# Appendix A. Asymptotic form of bound Dirac radial functions

## A.1 Premises and conventions

An electron of mass $m$ moves in a static central field with potential energy $V(r)$. Its energy $W$ includes the rest energy. In the standard representation, the upper and lower two-spinors obey

$$
c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_B=(W-V-mc^2)\,\psi_A,\qquad
c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_A=(W-V+mc^2)\,\psi_B ,
\tag{A1}
$$

where $\boldsymbol\sigma$ denotes the Pauli matrices. Three premises are used.

1. The potential is real and continuous for $r>0$ and has a Coulomb tail with an absolutely integrable remainder:
$$
\frac{V(r)}{\hbar c}=-\frac{\zeta}{r}+u(r),\qquad \zeta=z\alpha,\qquad \int_{r_1}^{\infty}|u(r)|\,dr<\infty
\tag{A2}
$$
for some $r_1>0$. Here $\alpha$ is the fine-structure constant and $z$ is the charge number seen from far away, positive for attraction.
2. The energy lies in the gap, $|W|<mc^2$.
3. The state is normalisable.

A state of definite angular momentum and parity is written

$$
\psi_A=\frac{P(r)}{r}\,\Omega_{\kappa m_j},\qquad
\psi_B=\frac{iQ(r)}{r}\,\Omega_{-\kappa m_j},
\tag{A3}
$$

with $\kappa=-(l+1)$ for $j=l+\tfrac12$ and $\kappa=l$ for $j=l-\tfrac12$. The normalised spherical spinors satisfy

$$
\boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa m_j}=-\hbar(\kappa+1)\,\Omega_{\kappa m_j},\qquad
\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa m_j}=-\Omega_{-\kappa m_j}.
$$

The second relation and the factor $i$ in (A3) fix the sign of $Q$ relative to $P$. Premise 3 means that $|P|^2+|Q|^2$ has a finite integral over $r$.

## A.2 Radial equations

The Pauli product rule gives $\boldsymbol\sigma\cdot\mathbf p=(\boldsymbol\sigma\cdot\hat{\mathbf r})(-i\hbar\,\partial_r+i\,\boldsymbol\sigma\cdot\mathbf L/r)$. For a differentiable function $f(r)$ it follows that

$$
\boldsymbol\sigma\cdot\mathbf p\;\frac{f}{r}\,\Omega_{\kappa m_j}
=\frac{i\hbar}{r}\left(f'+\frac{\kappa}{r}f\right)\Omega_{-\kappa m_j}.
$$

Insert (A3) into (A1), apply this identity to each component, and introduce the inverse lengths $\mu=mc/\hbar$ and $\varepsilon=W/\hbar c$. The spinors cancel and leave

$$
\frac{d}{dr}\begin{pmatrix}P\\Q\end{pmatrix}
=\begin{pmatrix}-\kappa/r&\mu+\varepsilon+\zeta/r-u\\ \mu-\varepsilon-\zeta/r+u&\kappa/r\end{pmatrix}
\begin{pmatrix}P\\Q\end{pmatrix}.
\tag{A4}
$$

The coefficients are real, so $P$ and $Q$ are taken real.

## A.3 Diagonalising the constant part

By premise 2, both $\mu+\varepsilon$ and $\mu-\varepsilon$ are positive. Define the positive quantities

$$
\lambda=\sqrt{\mu^2-\varepsilon^2},\qquad s=\sqrt{\frac{\mu-\varepsilon}{\mu+\varepsilon}},
\tag{A5}
$$

so that $\mu+\varepsilon=\lambda/s$ and $\mu-\varepsilon=\lambda s$. The constant part of the matrix in (A4) then has the eigenvector $(1,-s)^{\mathsf T}$ with eigenvalue $-\lambda$, and $(1,s)^{\mathsf T}$ with eigenvalue $+\lambda$. Expand the solution in these vectors:

$$
P=F+G,\qquad Q=-s\,(F-G).
\tag{A6}
$$

With the abbreviation $w=\zeta/r-u$, the two rows of (A4) become

$$
\begin{aligned}
F'+G'&=-\frac{\kappa}{r}(F+G)+(\lambda+sw)(G-F),\\
G'-F'&=\frac{\kappa}{r}(G-F)+\left(\lambda-\frac{w}{s}\right)(F+G).
\end{aligned}
$$

Take half the difference and half the sum, and use $\tfrac12(s^{-1}-s)=\varepsilon/\lambda$ and $\tfrac12(s^{-1}+s)=\mu/\lambda$. The Coulomb strength then enters through the two numbers

$$
\nu=\frac{\zeta\varepsilon}{\lambda},\qquad N=\frac{\zeta\mu}{\lambda},\qquad N^2-\nu^2=\zeta^2 .
\tag{A7}
$$

The column $Y=(F,G)^{\mathsf T}$ obeys

$$
Y'=\left(D+\frac{B}{r}+u\,C\right)Y,
\tag{A8}
$$

with the constant matrices

$$
D=\begin{pmatrix}-\lambda&0\\0&\lambda\end{pmatrix},\quad
B=\begin{pmatrix}\nu&N-\kappa\\-(N+\kappa)&-\nu\end{pmatrix},\quad
C=\frac1\lambda\begin{pmatrix}-\varepsilon&-\mu\\ \mu&\varepsilon\end{pmatrix}.
$$

The quantum number $\kappa$ is absent from the diagonal of (A8).

## A.4 Removing the off-diagonal terms of order 1/r

The off-diagonal part of $B/r$ is not integrable at infinity. To remove it, put

$$
Y=\left(1+\frac{T}{r}\right)Z
\tag{A9}
$$

with a constant matrix $T$, and let $B_d=\operatorname{diag}(\nu,-\nu)$. Substitution in (A8) gives

$$
\left(1+\frac Tr\right)\left[Z'-\left(D+\frac{B_d}{r}\right)Z\right]
=\left[\frac{DT-TD+B-B_d}{r}+\frac{BT-TB_d+T}{r^2}+uC\left(1+\frac Tr\right)\right]Z .
$$

The commutator $DT-TD$ has zero diagonal and the off-diagonal elements $-2\lambda T_{12}$ and $2\lambda T_{21}$. Since $\lambda>0$, the $1/r$ term on the right is cancelled by the choice

$$
T=\frac{1}{2\lambda}\begin{pmatrix}0&N-\kappa\\N+\kappa&0\end{pmatrix}.
\tag{A10}
$$

What remains is

$$
Z'=\left(D+\frac{B_d}{r}+R\right)Z,\qquad
R=\left(1+\frac Tr\right)^{-1}\left[\frac{R_2}{r^2}+uC\left(1+\frac Tr\right)\right],
\tag{A11}
$$

where $R_2=BT-TB_d+T$.

Let $\|\cdot\|$ denote the maximum norm for columns and the induced norm for matrices. For $r>2\|T\|$ the inverse in (A11) exists, and the geometric series bounds its norm by 2. Premise 1 therefore makes $R$ integrable at infinity:

$$
\rho(r)\equiv\int_r^\infty\|R(t)\|\,dt=O\big(\eta(r)\big),\qquad
\eta(r)\equiv\frac{1}{\lambda r}+\int_r^\infty|u(t)|\,dt\;\longrightarrow\;0 .
\tag{A12}
$$

## A.5 Construction of the decaying solution

Without $R$, the first row of (A11) is solved by

$$
\varphi(r)=(2\lambda r)^{\nu}e^{-\lambda r}.
$$

Writing $Z=\varphi\,y$ in the full equation gives

$$
y'=\Lambda y+Ry,\qquad \Lambda=\operatorname{diag}\!\left(0,\;2\lambda-\frac{2\nu}{r}\right).
\tag{A13}
$$

Choose $r_0$ larger than $r_1$, $2\|T\|$ and $2|\nu|/\lambda$, and large enough that $\rho(r_0)\le\tfrac12$. With $e_1=(1,0)^{\mathsf T}$, consider for $r\ge r_0$ the integral equation

$$
y(r)=e_1-\int_r^\infty K(r,t)\,R(t)\,y(t)\,dt,\qquad
K(r,t)=\operatorname{diag}\!\left(1,\;(t/r)^{2\nu}e^{-2\lambda(t-r)}\right).
\tag{A14}
$$

Because $K(r,r)=1$, $\partial_rK=\Lambda K$ and $\Lambda e_1=0$, differentiation shows that a bounded continuous solution of (A14) solves (A13).

For $r\ge r_0$ the choice of $r_0$ ensures $2\lambda-2\nu/r\ge\lambda$. Hence, for $t\ge r$,

$$
0<K_{22}(r,t)=\exp\left[-\int_r^t\left(2\lambda-\frac{2\nu}{t'}\right)dt'\right]\le e^{-\lambda(t-r)},
\tag{A15}
$$

and $\|K\|=1$. The right side of (A14) thus maps the bounded continuous functions on $[r_0,\infty)$ into themselves, and it multiplies distances in the supremum norm by at most $\rho(r_0)\le\tfrac12$. By Banach's fixed-point theorem, (A14) has a unique bounded solution.

This solution satisfies $\sup\|y\|\le1+\tfrac12\sup\|y\|$, so $\sup\|y\|\le2$. Inserting that bound in (A14) gives

$$
\|y(r)-e_1\|\le2\rho(r).
\tag{A16}
$$

Undoing the substitutions (A9) and (A6) yields a solution of the radial equations with

$$
P_d=\varphi\,[1+O(\eta)],\qquad Q_d=-s\,\varphi\,[1+O(\eta)].
\tag{A17}
$$

It is square integrable on $[r_0,\infty)$ because $\lambda>0$.

## A.6 The asymptotic form of a bound state

Let $(P,Q)$ be a bound solution with the same $W$ and $\kappa$. The matrix in (A4) has zero trace, so the Wronskian $PQ_d-QP_d$ is constant. Both solutions are square integrable on $[r_0,\infty)$, so the Cauchy–Schwarz inequality makes the Wronskian integrable there. A constant that is integrable over an infinite interval vanishes.

The two solutions are therefore proportional, $(P,Q)=A\,(P_d,Q_d)$. The constant $A$ is nonzero, since a solution of (A4) that vanishes at one radius vanishes at all radii. Restoring $W$ and $mc^2$ in (A5) and (A7) gives the result:

$$
\boxed{\;
\begin{aligned}
P&=A\,(2\lambda r)^{\nu}e^{-\lambda r}\,[1+O(\eta)],\\
Q&=-sA\,(2\lambda r)^{\nu}e^{-\lambda r}\,[1+O(\eta)],\\
\hbar c\lambda&=\sqrt{m^2c^4-W^2},\qquad
\nu=\frac{z\alpha W}{\sqrt{m^2c^4-W^2}},\\
\lim_{r\to\infty}\frac QP&=-s=-\sqrt{\frac{mc^2-W}{mc^2+W}} .
\end{aligned}\;}
\tag{A18}
$$

Under premises 1–3 this holds for every $\kappa$. The decay constant and the limiting ratio are fixed by $W$, and the power by $W$ and $z$. The angular quantum number and the inner part of the potential affect the leading form through the eigenvalue $W$ and the amplitude $A$.

By (A3), the spinor components themselves fall off as $r^{\nu-1}e^{-\lambda r}$. The share of the lower component in the radial density tends to

$$
\lim_{r\to\infty}\frac{Q^2}{P^2+Q^2}=\frac{s^2}{1+s^2}=\frac{mc^2-W}{2mc^2}.
$$

## A.7 First correction

Now add the premise $u=O(r^{-3})$. Then $R=R_2/r^2+O(r^{-3})$, and (A16) gives $y=e_1+O(r^{-1})$. In the second row of (A14), the bound (A15) gives $y_2=O(r^{-2})$. In the first row, the leading term of the integrand is $(R_2)_{11}/t^2$, with

$$
(R_2)_{11}=B_{12}T_{21}=\frac{N^2-\kappa^2}{2\lambda}.
$$

Integrating this term and applying (A9), we find

$$
\frac{F}{A\varphi}=1-\frac{N^2-\kappa^2}{2\lambda r}+O(r^{-2}),\qquad
\frac{G}{A\varphi}=\frac{N+\kappa}{2\lambda r}+O(r^{-2}).
$$

Equation (A6) then gives

$$
\begin{aligned}
\frac{P}{A\varphi}&=1-\frac{r_P}{r}+O(r^{-2}),& r_P&=\frac{(N+\kappa)(N-\kappa-1)}{2\lambda},\\
-\frac{Q}{sP}&=1-\frac{r_Q}{r}+O(r^{-2}),& r_Q&=\frac{N+\kappa}{\lambda}.
\end{aligned}
\tag{A19}
$$

At fixed $W$, the dependence of the shape of the tail on $\kappa$ thus begins at relative order $1/r$.

## A.8 Closed form in a pure Coulomb tail

Suppose that $u=0$ for $r\ge r_c$ and that $0<\zeta<|\kappa|$. In the variable $x=2\lambda r$, (A8) reads

$$
x\frac{dF}{dx}=\left(\nu-\frac x2\right)F+(N-\kappa)G,\qquad
x\frac{dG}{dx}=\left(\frac x2-\nu\right)G-(N+\kappa)F .
\tag{A20}
$$

Set $\gamma=\sqrt{\kappa^2-\zeta^2}$, $a=\gamma-\nu$ and $b=2\gamma+1$. Tricomi's confluent hypergeometric function $U_a\equiv U(a,b,x)$ obeys the contiguous relations

$$
x\frac{dU_a}{dx}=-aU_a+a(a-b+1)U_{a+1},\qquad
x\frac{dU_{a+1}}{dx}=(a-b+1+x)U_{a+1}-U_a .
$$

Here $a-b+1=-\gamma-\nu$, and (A7) gives $a(a-b+1)=\nu^2-\gamma^2=N^2-\kappa^2$. The two relations therefore show that (A20) is solved by

$$
F=A\,x^{\gamma}e^{-x/2}\,U_a,\qquad
G=A\,(N+\kappa)\,x^{\gamma}e^{-x/2}\,U_{a+1}.
\tag{A21}
$$

Since $x^aU_a\to1$ as $x\to\infty$, this is the solution (A18), with the same amplitude $A$. It can be evaluated from

$$
x^aU(a,b,x)=\frac{1}{\Gamma(a+k)}\int_0^\infty t^{a+k-1}\left(-\frac{d}{dt}\right)^{k}\left[e^{-t}\left(1+\frac tx\right)^{b-a-1}\right]dt .
\tag{A22}
$$

This is the Laplace integral for $U$, integrated by parts $k$ times and thereby continued to $a>-k$.

If $u=0$ for all $r>0$ and $\nu-\gamma$ is a positive integer $n_r$, both Tricomi functions in (A21) are polynomials. The solution is then also square integrable at the origin and is a bound state. The same holds for $n_r=0$ with $\kappa<0$, where $N+\kappa=0$ and $G$ vanishes. Solving $\nu=\gamma+n_r$ for the energy gives the Sommerfeld formula,

$$
W=mc^2\left[1+\frac{\zeta^2}{(\gamma+n_r)^2}\right]^{-1/2}.
$$

## A.9 Illustration: a model Rydberg series of Hg⁺

We model Hg⁺ as one electron outside a fixed spherical Hg²⁺ core, so that $z$ = 2 and $\zeta$ = 0.01459. The potential is taken to be purely Coulombic beyond an assumed core radius of 3 $a_0$, where $a_0$ is the Bohr radius. The levels of the $ns_{1/2}$ series ($\kappa=-1$) are assigned the binding energies

$$
E_b=mc^2-W=\frac{\zeta^2mc^2}{2n_*^2},\qquad n_*=n-\delta ,
$$

with an assumed quantum defect $\delta$ = 4.2. All values below belong to this model.

With $q=\zeta/(2n_*)$ the energy is $W=mc^2(1-2q^2)$, and (A5) and (A7) become

$$
\lambda=2\mu q\sqrt{1-q^2},\qquad
\nu=n_*\frac{1-2q^2}{\sqrt{1-q^2}},\qquad
N=\frac{n_*}{\sqrt{1-q^2}},\qquad
s=\frac{q}{\sqrt{1-q^2}} .
$$

Expansion in $q$ gives $\nu-n_*=-3\zeta^2/(8n_*)+O(\zeta^4/n_*^3)$. The unexpanded formulas give the following values.

| $n$ | $n_*$ | $E_b$ (eV) | $1/\lambda$ ($a_0$) | $\nu-n_*$ | $\lim Q/P$ |
|---|---|---|---|---|---|
| 8 | 3.8 | 3.77 | 1.90 | −2.10 × 10⁻⁵ | −0.00192 |
| 10 | 5.8 | 1.62 | 2.90 | −1.38 × 10⁻⁵ | −0.00126 |
| 15 | 10.8 | 0.467 | 5.40 | −7.40 × 10⁻⁶ | −6.76 × 10⁻⁴ |
| 20 | 15.8 | 0.218 | 7.90 | −5.06 × 10⁻⁶ | −4.62 × 10⁻⁴ |

For the level $n$ = 10, the lengths in (A19) are $r_P$ = 40.4 $a_0$ and $r_Q$ = 13.9 $a_0$. The next table compares the first-order forms with the closed form (A21), evaluated from (A22) with $k=6$ at four radii outside the core. By (A18), each column after the first tends to 1 as $r\to\infty$.

| $r$ ($a_0$) | $P/(A\varphi)$, closed form | $1-r_P/r$ | $-Q/(sP)$, closed form | $1-r_Q/r$ |
|---|---|---|---|---|
| 50 | 0.3850 | 0.1926 | 0.6549 | 0.7216 |
| 100 | 0.6470 | 0.5963 | 0.8471 | 0.8608 |
| 200 | 0.8112 | 0.7982 | 0.9273 | 0.9304 |
| 1000 | 0.9602 | 0.9596 | 0.9860 | 0.9861 |

For $\kappa=-1$, (A19) gives $r_P/r_Q=N/2$, which is 2.90 for this level. At each of the four radii, $Q/P$ is relatively closer to its limit than $P$ is to its leading form. At 1000 $a_0$, $P$ lies 4.0 % below $A\varphi$, while $|Q/P|$ lies 1.4 % below its limiting value $s$ = 0.00126.

The first-order forms (A19) are compared in the figure with the closed form (A21), here evaluated from the large-$x$ series of $U$, for the level $n$ = 10 with $\kappa=-1$ between 50 $a_0$ and 1000 $a_0$. Both $P/(A\varphi)$ and $-Q/(sP)$ rise towards 1, and the second lies closer to it throughout. At the smaller radii $1-r_P/r$ falls below its closed form and $1-r_Q/r$ lies above its own; each pair of curves merges as $r$ grows.

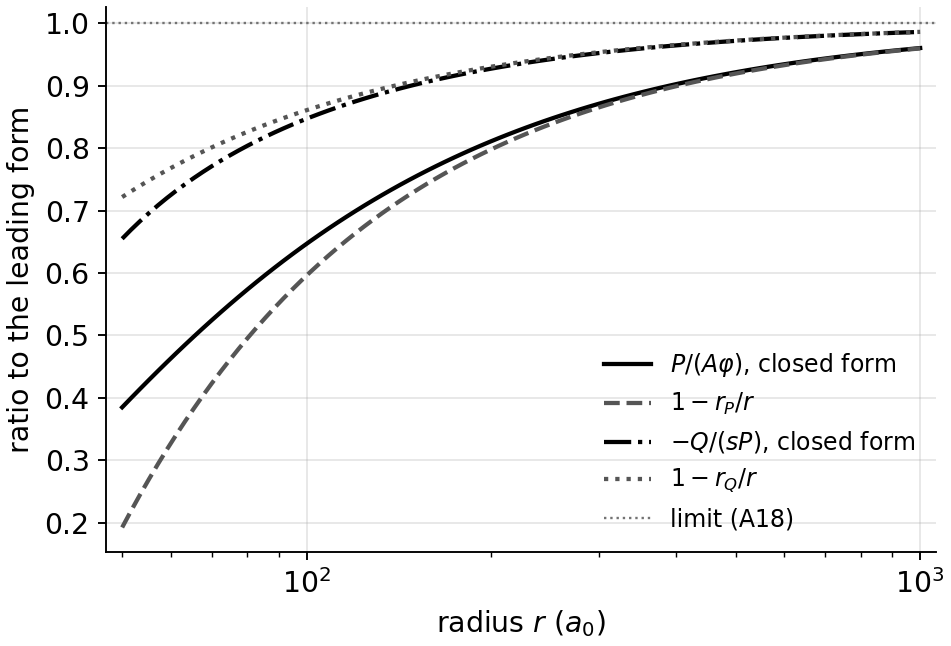

